# Weight factors of closed coupled-cluster energy diagrams

**Goal.** Derive the numerical factors of the correlation-energy diagrams from a symmetry count, and obtain

$$E_c=\sum_{ia}f_{ia}t_i^a+\tfrac14\sum_{ijab}\langle ij||ab\rangle t_{ij}^{ab}+\tfrac12\sum_{ijab}\langle ij||ab\rangle t_i^a t_j^b .$$

Cover the text below each **Predict** prompt until you have an answer.

## 1. Premises

The spin orbitals are orthonormal. The reference determinant $|\Phi\rangle$ is the Fermi vacuum; $i,j$ are occupied, $a,b$ are virtual, and $p,q,r,s$ are arbitrary. The letter of an orbital also denotes its annihilation operator. Braces denote normal order relative to $|\Phi\rangle$. With $\langle pq||rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$,

$$H-\langle\Phi|H|\Phi\rangle=F+V,\quad F=\sum_{pq} f_{pq}\{p^\dagger q\},\quad V=\tfrac14\sum_{pqrs}\langle pq||rs\rangle\{p^\dagger q^\dagger s r\}.$$

Here $f_{pq}=h_{pq}+\sum_i\langle pi||qi\rangle$. The orbitals need not satisfy the Hartree-Fock condition, so $f_{ia}$ is kept.

The state is $e^T|\Phi\rangle$ with $T=T_1+T_2+\dots$, where

$$T_1=\sum_{ia}t_i^a a^\dagger i,\qquad T_2=\tfrac14\sum_{ijab}t_{ij}^{ab}a^\dagger i\,b^\dagger j .$$

In general $T_n$ has the prefactor $(1/n!)^2$ and amplitudes antisymmetric in their upper and in their lower labels. Projecting $(F+V)e^T|\Phi\rangle=E_c\,e^T|\Phi\rangle$ onto $\langle\Phi|$ gives

$$E_c=\langle\Phi|(F+V)e^T|\Phi\rangle ,$$

since $T$ creates excitations and therefore $\langle\Phi|e^T|\Phi\rangle=1$.

**Predict.** Which products of cluster operators survive?

$F$ can remove one particle-hole pair, and $V$ can remove two. The vacuum expectation values of $F$ and $V$ vanish by normal order. A single pair comes from $T_1$, and two pairs come from $T_2$ or $T_1^2/2$. $V$ cannot remove exactly one pair by full contraction, because all four of its operators must be contracted with $T$. Hence

$$E_c=\langle FT_1\rangle+\langle VT_2\rangle+\tfrac12\langle VT_1^2\rangle .$$

## 2. Why a weight is an inverse symmetry number

By Wick's theorem each expectation value is the sum over complete contraction patterns. The nonzero contractions are $a$ with $b^\dagger$, giving $\delta_{ab}$, and $i^\dagger$ with $j$, giving $\delta_{ij}$, in this operator order. Cluster operators contain virtual creators and occupied annihilators, so they have no contractions among themselves. Every line therefore joins a $T$ vertex to the Hamiltonian vertex.

Call the positions of operators at a vertex its slots. Let $G$ be the group generated by

- permutations of the creator slots at one vertex,
- permutations of the annihilator slots at one vertex,
- permutations of whole $T$ vertices of equal rank.

An $n$-body vertex contributes $(n!)^2$ slot permutations, and $k$ vertices of equal rank contribute $k!$. Thus

$$|G|=\prod_{\text{vertices}}(n!)^2\prod_{\text{ranks}}k! .$$

**Predict.** How does $|G|$ compare with the prefactor of the term?

The vertex definitions supply $(1/n!)^2$ each. Since the $T_n$ commute, expanding $e^T$ supplies $1/k!$ for each rank. The prefactor is therefore $1/|G|$.

Two patterns connected by an element of $G$ have equal values. A slot permutation changes the operator string and the antisymmetrised matrix element by the same sign; renaming summation labels then restores the original expression. Exchanging whole $T$ vertices costs no sign because each contains an even number of fermion operators.

An antisymmetrised diagram is one orbit of patterns under $G$. If $S$ is the subgroup that leaves one pattern unchanged, the orbit contains $|G|/|S|$ patterns. The weight is

$$w=\frac1{|G|}\,\frac{|G|}{|S|}=\frac1{|S|}.$$

## 3. Counting the symmetries

**Predict.** Which operations leave the connections unchanged?

First keep every $T$ vertex in place. The allowed operations permute lines that have the same direction and join the same two vertices. These are equivalent lines; a set of $m$ contributes $m!$.

Next permute $T$ vertices. In a closed energy diagram, a $T_n$ vertex is joined to the Hamiltonian vertex by $n$ hole lines and $n$ particle lines. Vertices of equal rank are therefore equivalent, and $k$ of them contribute $k!$. Each vertex permutation can be combined with every permutation of equivalent lines, so

$$w=\prod_{\text{line sets}}\frac1{m!}\prod_{\text{vertex sets}}\frac1{k!}.$$

The two-body $V$ has two hole lines and two particle lines here, which limits $m$ and $k$ to 2. The rule becomes one factor $\tfrac12$ per pair of equivalent lines and one factor $\tfrac12$ per pair of equivalent $T$ vertices.

**Predict.** Fill in the last two columns before reading them.

| Term | $\lvert G\rvert$ | Patterns | $\lvert S\rvert$ | Weight |
|---|---:|---:|---:|---:|
| $FT_1$ | 1 | 1 | 1 | 1 |
| $VT_2$ | 16 | 4 | 4 | 1/4 |
| $VT_1^2/2$ | 8 | 4 | 2 | 1/2 |

For $VT_2$ both the hole pair and the particle pair are equivalent. For $VT_1^2/2$ each $T_1$ has one line of each kind, so no two lines are equivalent, but the two vertices are.

## 4. Values and signs

For the one-body term,

$$\langle\{p^\dagger q\}a^\dagger i\rangle=\delta_{pi}\delta_{qa},$$

because the contraction of $q$ with $a^\dagger$ lies inside that of $p^\dagger$ with $i$. This gives $\sum_{ia} f_{ia}t_i^a$.

**Predict.** What sign does the contraction $p^\dagger$-$i$, $q^\dagger$-$j$, $r$-$a$, $s$-$b$ carry?

Anticommutation gives $a^\dagger i\,b^\dagger j=a^\dagger b^\dagger j i$. In the string $p^\dagger q^\dagger s r a^\dagger b^\dagger j i$ the four contractions are nested, so the sign is positive. All four patterns together give

$$\langle\{p^\dagger q^\dagger s r\}a^\dagger i\,b^\dagger j\rangle=(\delta_{pi}\delta_{qj}-\delta_{pj}\delta_{qi})(\delta_{ra}\delta_{sb}-\delta_{rb}\delta_{sa}).$$

Multiplication by $\tfrac14\langle pq||rs\rangle$ and summation produces four equal terms:

$$\langle V a^\dagger i\,b^\dagger j\rangle=\langle ij||ab\rangle .$$

The factor $\tfrac14$ of $T_2$ and the factor $\tfrac12$ of $T_1^2/2$ remain. They are the weights in the table, and the energy formula stated at the start follows.

## 5. Mirror symmetry in Goldstone diagrams

Now write the interaction without antisymmetrised integrals:

$$V=\tfrac12\sum_{pqrs}\langle pq|rs\rangle\{p^\dagger q^\dagger s r\}.$$

Write also $T_2=\tfrac12\sum_{ijab}\tau_{ij}^{ab}a^\dagger i\,b^\dagger j$, with $\tau_{ij}^{ab}=\tau_{ji}^{ba}$ and $t_{ij}^{ab}=\tau_{ij}^{ab}-\tau_{ij}^{ba}$. Each two-body vertex has two ends, each with one incoming and one outgoing line. The slot permutations are replaced by the exchange of these ends, whose group order 2 cancels the vertex prefactor $\tfrac12$. The orbit argument again gives $w=1/|S|$.

**Predict.** How large can $S$ be for a connected diagram?

Take a diagram containing $V$, with interaction vertices held at distinct levels. Suppose an element of $S$ fixes one end of a chosen $V$. It fixes the lines at that end, then the ends reached by those lines, then the partner ends at the same vertices. Connectedness makes it the identity. Two elements that both exchange the ends of the chosen $V$ differ by an element that fixes them, so they are equal. Hence $|S|$ is 1 or 2. The nontrivial element is the left-right reflection: a mirror-symmetric diagram has weight $\tfrac12$, an asymmetric one has weight 1.

The direct and exchange diagrams of $VT_1^2/2$ are both mirror-symmetric. Their sum is

$$\tfrac12\sum_{ijab}\langle ij|ab\rangle t_i^at_j^b-\tfrac12\sum_{ijab}\langle ij|ba\rangle t_i^at_j^b=\tfrac12\sum_{ijab}\langle ij||ab\rangle t_i^at_j^b .$$

The two $VT_2$ diagrams likewise give $\tfrac12\sum\langle ij||ab\rangle\tau_{ij}^{ab}$. Antisymmetrising $\tau$ in $a,b$ turns this into $\tfrac14\sum\langle ij||ab\rangle t_{ij}^{ab}$. Both diagram conventions yield the same energy.

## 6. Illustration: a model Si–H surface bond

Consider a two-electron model of one Si–H bond on a hydrogen-terminated silicon surface. It has one orthonormal orbital on Si and one on H. The assumed parameters are:

- Si orbital energy above the H orbital energy: $\Delta=$ 6 eV, with the H energy as zero;
- hopping matrix element $-\kappa$, with $\kappa=$ 3 eV;
- on-site repulsions $U_S=$ 8 eV and $U_H=$ 12 eV;
- intersite repulsion $W=$ 5 eV.

All other two-electron integrals in the site basis are zero. With the spin-up electron listed first, the basis SS, SH, HS, HH gives

$$\mathbf H=\begin{pmatrix}2\Delta+U_S&-\kappa&-\kappa&0\\-\kappa&\Delta+W&0&-\kappa\\-\kappa&0&\Delta+W&-\kappa\\0&-\kappa&-\kappa&U_H\end{pmatrix}.$$

Choose the equal mixtures $g=(S+H)/\sqrt2$, doubly occupied, and $u=(S-H)/\sqrt2$, virtual. Insertion of these orbitals gives

$$E_{\rm ref}=\Delta-2\kappa+\frac{U_S+U_H+2W}{4},$$

$$f_{gu}=\frac{\Delta}{2}+\frac{U_S-U_H}{4},\qquad K=\langle gg|uu\rangle=\frac{U_S+U_H-2W}{4}.$$

The values are $E_{\rm ref}=$ 7.50 eV, $f_{gu}=$ 2 eV and $K=$ 2.50 eV. Since $f_{gu}$ is nonzero, these are not Hartree-Fock orbitals.

**Predict.** What do the spin-orbital sums become?

Let $t_1$ be the common amplitude of the two spin-conserving single excitations, and $t_2=t_{g\uparrow g\downarrow}^{u\uparrow u\downarrow}$. The singles sum has two equal terms. The $t_2$ sum has four equal terms, which cancel its $\tfrac14$. The $t_1^2$ sum has two equal terms, which cancel its $\tfrac12$. Therefore

$$E_c=2f_{gu}t_1+Kt_2+Kt_1^2 .$$

The amplitudes follow from

$$e^T|gg\rangle=|gg\rangle+t_1(|ug\rangle+|gu\rangle)+(t_2+t_1^2)|uu\rangle .$$

Diagonalise $\mathbf H$, transform its lowest eigenvector to the $g,u$ basis and divide by the $|gg\rangle$ component. The $|ug\rangle$ component is then $t_1=$ −0.181, and subtracting $t_1^2$ from the $|uu\rangle$ component leaves $t_2=$ −0.169.

| Contribution | Energy / eV |
|---|---:|
| $2f_{gu}t_1$ | -0.7227 |
| $Kt_2$ | -0.4218 |
| $Kt_1^2$ | 0.0816 |
| Sum $E_c$ | -1.0629 |

The lowest eigenvalue minus $E_{\rm ref}$ is -1.0629 eV, equal to the diagram sum. Giving the $t_1^2$ diagram weight 1 instead of $\tfrac12$ would count $Kt_1^2$ twice and, at these amplitudes, shift the model energy by 0.0816 eV.

The factor $\tfrac12$ for the two equivalent $T_1$ vertices is illustrated by plotting the model correlation energy against $\Delta$ with weight $\tfrac12$ and with weight 1, using the amplitudes from the diagonalisation at each $\Delta$. The other parameters stay at $\kappa=$ 3 eV, $U_S=$ 8 eV, $U_H=$ 12 eV and $W=$ 5 eV. The curves meet at $\Delta=$ 2 eV, where $f_{gu}=0$, and separate as $\Delta$ increases, with the weight-1 energy lying too high.

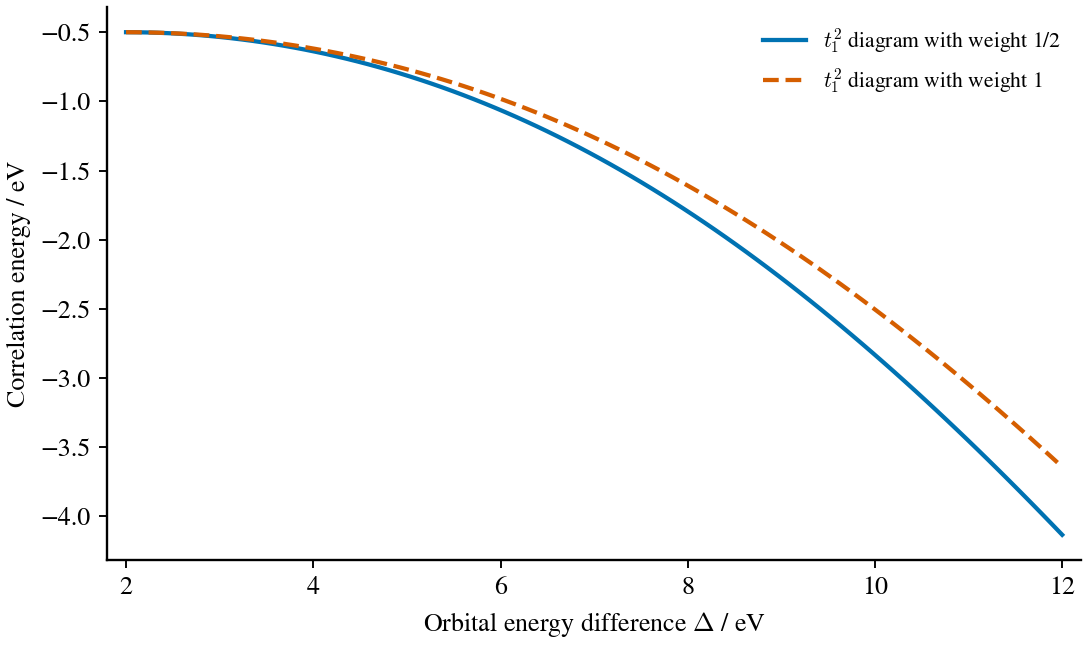

